Correlated errors of second-law enthalpy and entropy: limits and scaling

1. The fit

Take the equilibrium (1/2) Si₃N₄ ⇌ (3/2) Si + N₂, per mole of N₂. With pure condensed phases and ideal nitrogen at pressure p, K = p/p°, where p° = 1 bar. Assume a model in which neither condensed phase transforms and the standard reaction enthalpy ΔH and entropy ΔS are constant over the temperatures considered. With x = 1/T and the gas constant R,

ln K = ΔS/R − (ΔH/R)x.

The second-law method fits this line by least squares to N readings yᵢ of ln K. The xᵢ are taken as error-free and not all equal. The yᵢ have independent, zero-mean errors with a common standard deviation s. Let xm be the mean of the xᵢ, let Sxx = Σ(xᵢ − xm)², and let σ denote a standard deviation.

Predict: at which x is the height of the line uncorrelated with its slope?

Write the line as ym + b(x − xm). Least squares gives ym = Σyᵢ/N and b = Σ(xᵢ − xm)yᵢ/Sxx. Hence var(ym) = s²/N, var(b) = s²/Sxx and cov(ym, b) = s²Σ(xᵢ − xm)/(N Sxx) = 0. The answer is xm, and the fitted ln K has

var(ln K) = s²[1/N + (x − xm)²/Sxx].  (1)

Predict: does an overestimated ΔH tend to accompany a high or a low ΔS?

A high one, because ΔH = −Rb and ΔS = R(ym − b xm) both contain −b. These expressions give

var(ΔH) = R²s²/Sxx,
var(ΔS) = R²s²(1/N + xm²/Sxx),
cov(ΔH, ΔS) = R²s²xm/Sxx.

Dividing the covariance by both standard deviations gives the correlation

r = xm/(xm² + Sxx/N)^(1/2).  (2)

2. Dimensional analysis

Predict: which dimensionless group controls r?

The factor s cancels, leaving two inverse temperatures, xm and the spread d = (Sxx/N)^(1/2). A pure number built from them depends on their ratio ε = d/xm. With Tm = 1/xm and the scaled distance z = (x − xm)/d,

r = (1 + ε²)^(−1/2),
σ(ΔH) = RTm s/(ε√N),
σ(ΔS) = (Rs/√N)(1 + 1/ε²)^(1/2),
σ(ln K) = (s/√N)(1 + z²)^(1/2).

3. Narrow and wide spreads

Predict: does a narrow spread strengthen or weaken the correlation?

It strengthens it. For ε ≪ 1 the binomial series gives

r ≈ 1 − ε²/2,  σ(ΔS) ≈ [σ(ΔH)/Tm](1 + ε²/2).

Both errors grow as 1/ε. The slope error cancels in ΔG = ΔH − TmΔS = −RTm ym, whose standard deviation is εσ(ΔH).

For ε ≫ 1, expansion in 1/ε gives

r ≈ (1/ε)[1 − 1/(2ε²)],  σ(ΔS) ≈ (Rs/√N)[1 + 1/(2ε²)].

The crossover is at ε = 1, where height and slope contribute equally to var(ΔS) and r = 1/√2.

Predict: can rearranging the readings between T₁ and T₂ > T₁ reach this crossover?

Put x₁ = 1/T₁ and x₂ = 1/T₂. Averaging (x₁ − xᵢ)(xᵢ − x₂) ≥ 0 gives xm² + d² ≤ (x₁ + x₂)xm − x₁x₂. By (2), r² ≥ xm²/[(x₁ + x₂)xm − x₁x₂]. The right side is least at xm = 2x₁x₂/(x₁ + x₂), so

r ≥ 2(T₁T₂)^(1/2)/(T₁ + T₂).  (3)

Reaching r = 1/√2 therefore requires T₂/T₁ ≥ 3 + 2√2.

4. Few and many readings

Space the readings equally in x over the width w = x₁ − x₂, including both ends. Summing the squares gives Sxx = w²N(N + 1)/[12(N − 1)], so

σ(ΔH) = (Rs/w)[12(N − 1)/(N(N + 1))]^(1/2).

Predict: do three readings give a better ΔH than two?

They do not. The third lies at xm and adds nothing to Sxx, so both cases give √2 Rs/w. Beyond N = 3 the error falls, and for N ≫ 1

σ(ΔH) ≈ (Rs/w)(12/N)^(1/2)(1 − 1/N).

Meanwhile r tends to [1 + w²/(12xm²)]^(−1/2): more readings shrink the errors but leave them correlated.

5. Distance and noise

Predict: where is the fitted pressure most precise?

At Tm, where z = 0. The two regimes are

σ(ln K) ≈ (s/√N)(1 + z²/2) for |z| ≪ 1,
σ(ln K) ≈ (s/√N)|z|[1 + 1/(2z²)] for |z| ≫ 1.

They cross over at |z| = 1, that is, at T = Tm/(1 + ε) and, if ε < 1, at T = Tm/(1 − ε). Setting x = 0 gives z = −1/ε and recovers σ(ΔS)/R, since ΔS/R is the intercept of the line.

Each σ above is proportional to s. A band of ±σ in ln K multiplies p by exp(±σ). For σ ≪ 1 the relative changes are ±σ + σ²/2 to second order. For σ ≫ 1 the upward change grows exponentially while the downward one tends to −1. The crossover σ = 1 lies at s = [N/(1 + z²)]^(1/2).

6. Nitrogen over Si₃N₄ and Si

For the model, assume N = 11 readings equally spaced in x from 1500 to 1700 K, with an assumed s = 0.1. Then Tm = 1594 K and ε = 0.0395, in the narrow regime, and

σ(ΔH) = 10.1 kJ/mol,
σ(ΔS) = 6.35 J/(mol K),
r = 0.99922.

By (3), no arrangement within this interval gives r below 0.998045.

By (1), σ(ln K) is 0.0302 at Tm and 0.0564 at either end, with crossovers at 1533 and 1659 K. Extrapolation to 1000 K has z = 15.0 and σ(ln K) = 0.454, a factor of 1.57 in pressure.

Predict: what happens at Tm if the covariance is dropped?

Adding var(ΔH)/(RTm)² and var(ΔS)/R² gives (s²/N)(1 + 2/ε²) instead of s²/N. The error of ln K would be quoted as 1.08, too large by a factor of 35.8. Recovering (1) from σ(ΔH) and σ(ΔS) requires the term −2x cov(ΔH, ΔS)/R².

The standard deviation σ(ln K) is plotted against temperature for the same N = 11 readings from 1500 to 1700 K with s = 0.1. The full result (1) dips to 0.0302 at Tm and approaches |z|s/√N far from it, the two limiting forms meeting at |z| = 1. With the covariance dropped, the minimum disappears and the error is overstated at every temperature shown.

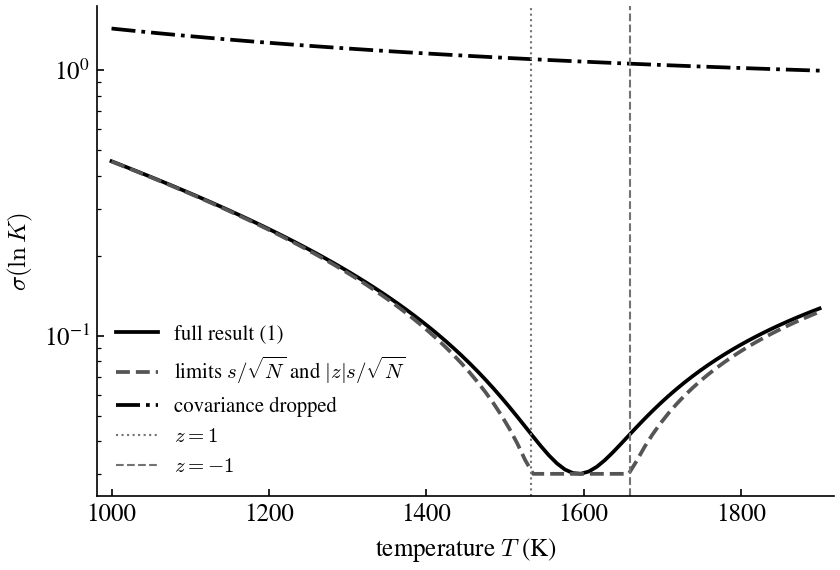

